\section*{Truncated flare correction: predicting how the error bound responds}

A micromirror array without a mask exposes a resist-coated wafer at 405~nm. Scattering redistributes the fraction $F=0.1$ of the dose. Let $J(\mathbf r)$ be the dose that would reach the wafer position $\mathbf r$ without flare, and assume that the mirror on-times can set any $J\ge 0$. The image dose is modelled as
\begin{equation}
AJ=(1-F)J+F\,KJ,\qquad (KJ)(\mathbf r)=\int P(\mathbf r-\mathbf r')J(\mathbf r')\,d^2r',
\label{eq:model}
\end{equation}
with $0<F<1$, $P\ge 0$ and $\int P\,d^2r=1$. The operator $K$ is convolution with the flare kernel $P$, written $P*J$.

The target $T$ is a grayscale dose pattern with $T_{\min}\le T\le T_{\max}$, where $T_{\min}=30$~mJ/cm$^2$ and $T_{\max}=100$~mJ/cm$^2$. The correction seeks $J$ such that $AJ=T$, and it stops after one convolution.

\textbf{The question.} In which direction, and by what factor, does the guaranteed limit on the image error move when one of these conditions is changed?
\begin{enumerate}
\item[(a)] The flare fraction $F$ is doubled.
\item[(b)] One more convolution is carried out.
\item[(c)] The wavelength is lowered to 365~nm.
\item[(d)] The flare kernel is made twice as wide.
\item[(e)] The correction starts from a different first guess.
\end{enumerate}

\subsection*{Step 1: build the approximation}

Solving $AJ=T$ for the first term of \eqref{eq:model} gives $J=(T-F\,KJ)/(1-F)$. Start with $J_0=T/(1-F)$ and insert each approximation on the right:
\begin{equation}
J_{n+1}=\frac{T-F\,KJ_n}{1-F}.
\label{eq:iter}
\end{equation}
With the abbreviation $r=F/(1-F)$, repeated insertion yields the Neumann sum
\begin{equation}
J_n=\frac{1}{1-F}\sum_{k=0}^{n}(-r)^kK^kT .
\label{eq:neumann}
\end{equation}
The index $n$ counts the convolutions, so the correction in question is $J_1$.

\textbf{Stop and predict.} Apply $A$ to this sum. Which terms survive?

Since $A=(1-F)(1+rK)$, neighbouring terms cancel in pairs. The first and the last remain:
\begin{equation}
AJ_n=T-(-r)^{n+1}K^{n+1}T .
\end{equation}
Define the image error as target minus image, $E_n=T-AJ_n$. Then
\begin{equation}
E_n=(-r)^{n+1}K^{n+1}T .
\label{eq:error}
\end{equation}
A positive $E_n$ means that the image receives too little dose.

\subsection*{Step 2: bound the error}

\textbf{Stop and predict.} Can a convolution with $P$ raise the maximum of $|T|$?

It cannot, because $P$ is nonnegative and has unit integral:
\begin{equation}
|KT|(\mathbf r)\le\int P(\mathbf r-\mathbf r')\,|T(\mathbf r')|\,d^2r'\le\max|T| .
\end{equation}
Applying this $n+1$ times to \eqref{eq:error} gives
\begin{equation}
\max|E_n|\le B_n,\qquad B_n=\left(\frac{F}{1-F}\right)^{n+1}\max|T| .
\label{eq:bound}
\end{equation}
A uniform target satisfies $KT=T$ and reaches this bound with equality.

For $F<1/2$ we have $r<1$. Successive approximations then differ by at most $r^{n+1}\max|T|/(1-F)$, the terms of a convergent geometric series. Hence $J_n$ converges uniformly, and its limit satisfies $AJ=T$. For $F\ge 1/2$ the error of a nonzero uniform target does not tend to zero. The condition $F<1/2$ is therefore the condition for convergence with every bounded target.

\subsection*{Step 3: check that the doses can be delivered}

A mirror cannot deliver a negative dose. Group the terms of \eqref{eq:neumann} in pairs, beginning with $k=0$. Each pair obeys
\begin{equation}
r^{2j}\left(K^{2j}T-r\,K^{2j+1}T\right)\ge r^{2j}\left(T_{\min}-r\,T_{\max}\right),
\end{equation}
and a term left unpaired has an even power and is nonnegative. Thus $J_n\ge 0$ for every $n$ if $T_{\min}/T_{\max}\ge r$. Here $T_{\min}/T_{\max}=0.30$ and $r=0.111$, so the condition is met. It also holds for the changed values of $F$ in (a) and (c), where $r$ is 0.250 and 0.140.

The reference value for all changes is
\begin{equation}
B_1=r^2T_{\max}=1.23\ \mathrm{mJ/cm^2}.
\end{equation}
By \eqref{eq:error}, $E_1=r^2K^2T$ is positive, so the image lies below the target everywhere.

\subsection*{Change (a): twice the flare}

\textbf{Stop and predict.} Does the bound double, quadruple or rise further?

\emph{Reasoning.} The bound contains $r^2$. Doubling $F$ doubles the numerator of $r$ and also reduces its denominator, so $r$ more than doubles. The bound must rise by more than a factor of 4.

\emph{Calculation.} With $F'=2F=0.2$,
\begin{equation}
\frac{B_1'}{B_1}=\left[\frac{2(1-F)}{1-2F}\right]^2=5.06.
\end{equation}
The new bound is 6.25~mJ/cm$^2$. The sign of the error is unchanged.

\subsection*{Change (b): one more convolution}

\textbf{Stop and predict.} What happens to the size of the bound, and what happens to the sign of the error?

\emph{Reasoning.} Each further convolution multiplies the bound by $r$, which is smaller than 1. The factor $-r$ in \eqref{eq:error} also reverses the sign. An image that was too weak becomes too strong.

\emph{Calculation.} Passing from $n=1$ to $n=2$ gives
\begin{equation}
\frac{B_2}{B_1}=r=0.111,\qquad B_2=0.137\ \mathrm{mJ/cm^2}.
\end{equation}
The error is now $E_2=-r^3K^3T$, and the image lies above the target everywhere.

\subsection*{Change (c): a shorter wavelength}

The wavelength does not appear in \eqref{eq:bound}, so it acts through $F$. Assume for this model that the scattering surfaces stay the same and that $F$ is proportional to $\lambda^{-2}$. The kernel may change its shape as well, since the bound holds for every nonnegative $P$ of unit integral.

\textbf{Stop and predict.} The wavelength falls by 9.9\%. Does the bound rise by a smaller or a larger percentage?

\emph{Reasoning.} Differentiating the logarithm of the bound gives its relative sensitivity to flare:
\begin{equation}
\frac{d\ln B_n}{d\ln F}=\frac{n+1}{1-F}.
\label{eq:sens}
\end{equation}
This sensitivity grows with $F$. Keeping it at its initial value while $F$ rises therefore underestimates the change. For $n=1$ and $F\propto\lambda^{-2}$,
\begin{equation}
\frac{B_1'}{B_1}>\left(\frac{\lambda}{\lambda'}\right)^{4/(1-F)}=1.59.
\end{equation}
The bound rises by a larger percentage than the wavelength falls.

\emph{Calculation.} The new flare fraction is $F'=F(\lambda/\lambda')^2=0.123$. Inserting it in \eqref{eq:bound} gives $B_1'/B_1=1.60$ and a bound of 1.97~mJ/cm$^2$. The result lies above the estimate, as the reasoning requires.

\subsection*{Change (d): a wider kernel}

\textbf{Stop and predict.} The same fraction $F$ is spread over a larger area. Does the bound fall? Does the error itself fall?

\emph{Reasoning.} The bound contains no width and stays where it is. The error $E_1=r^2K^2T$ does contain the kernel. For a periodic pattern, a wider Gaussian kernel averages more strongly over bright and dark zones, so the largest error falls. It cannot fall below $r^2$ times the mean dose.

\emph{Calculation.} Take the target
\begin{equation}
T(x)=T_a+T_b\cos\frac{2\pi x}{\Lambda},\qquad T_a=\frac{T_{\max}+T_{\min}}{2},\quad T_b=\frac{T_{\max}-T_{\min}}{2},
\end{equation}
with period $\Lambda=100$~$\mu$m. Assume an isotropic Gaussian kernel whose standard deviation along each axis is $s=10$~$\mu$m. One convolution leaves $T_a$ unchanged and multiplies the cosine by
\begin{equation}
p=\exp\left(-\frac{2\pi^2s^2}{\Lambda^2}\right).
\end{equation}
Two convolutions multiply it by $p^2$, so that
\begin{equation}
\max|E_1|=r^2\left(T_a+T_b\,p^2\right).
\end{equation}
Doubling $s$ lowers $p$ from 0.821 to 0.454. The largest error falls from 1.09 to 0.892~mJ/cm$^2$, a reduction of 18.5\%. Its lower limit is $r^2T_a=0.802$~mJ/cm$^2$. The bound remains 1.23~mJ/cm$^2$.

\subsection*{Change (e): a different first guess}

Replace $J_0=T/(1-F)$ by $\tilde J_0=T$ and apply \eqref{eq:iter} once. The number of convolutions is still one.

\textbf{Stop and predict.} Consider a uniform target first. What error does the new start leave?

\emph{Reasoning.} A uniform target satisfies $AT=T$, so the new start has no error there. For other targets the initial error is $T-AT=F(T-KT)$. Both $T$ and $KT$ lie between $T_{\min}$ and $T_{\max}$, so this error is limited by the dose range instead of the peak dose. The guaranteed limit should fall.

\emph{Calculation.} The corrected dose is $\tilde J_1=(T-F\,KT)/(1-F)$. Inserting it in \eqref{eq:model} gives
\begin{equation}
\tilde E_1=T-A\tilde J_1=F\,K(T-\tilde J_1)=-rF\,K(T-KT).
\end{equation}
Therefore
\begin{equation}
\max|\tilde E_1|\le\tilde B_1=rF\,(T_{\max}-T_{\min}),
\end{equation}
and the ratio to the reference bound is
\begin{equation}
\frac{\tilde B_1}{B_1}=(1-F)\left(1-\frac{T_{\min}}{T_{\max}}\right)=0.630.
\end{equation}
The new limit is 0.778~mJ/cm$^2$. The dose can be delivered, because $\tilde J_1\ge(T_{\min}-F\,T_{\max})/(1-F)>0$ for the given values.

The reference bound $B_1$ is compared with $\tilde B_1$ for the start from $T$ and with $B_2$ for one more convolution, all plotted against $F$ at fixed $T_{\min}=30$~mJ/cm$^2$ and $T_{\max}=100$~mJ/cm$^2$. Both changes lower the bound over the whole range shown, and the further convolution lowers it more. Its advantage shrinks as $F$ grows, because $B_2$ rises most steeply.

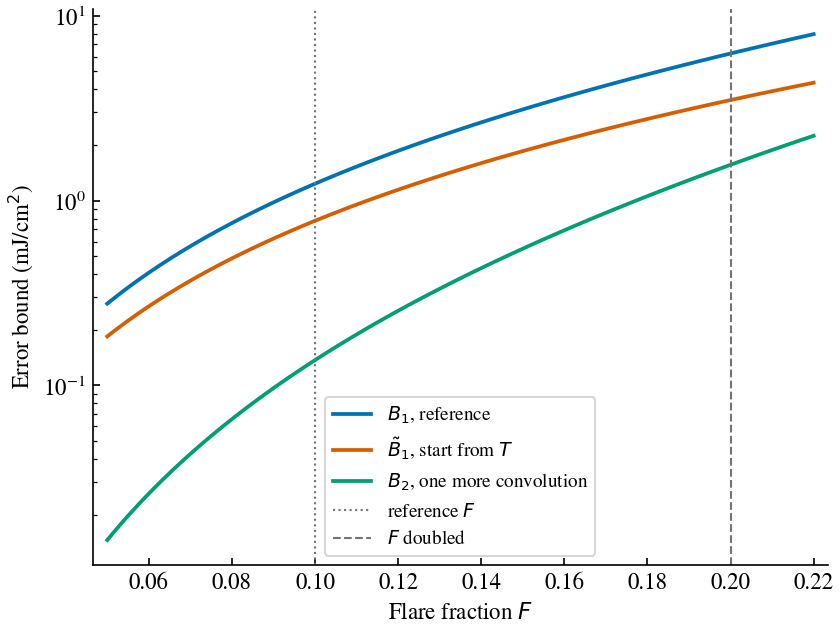

\subsection*{Compare your predictions}

Each row changes one condition of the reference case.

\begin{center}
\begin{tabular}{lcc}
Change & Bound (mJ/cm$^2$) & Factor \\
\hline
Reference, $n=1$ & 1.23 & 1 \\
(a) $F$ doubled & 6.25 & 5.06 \\
(b) $n=2$ & 0.137 & 0.111 \\
(c) $\lambda'=365$ nm, $F\propto\lambda^{-2}$ & 1.97 & 1.60 \\
(d) $s$ doubled & 1.23 & 1 \\
(e) start from $T$ & 0.778 & 0.630 \\
\end{tabular}
\end{center}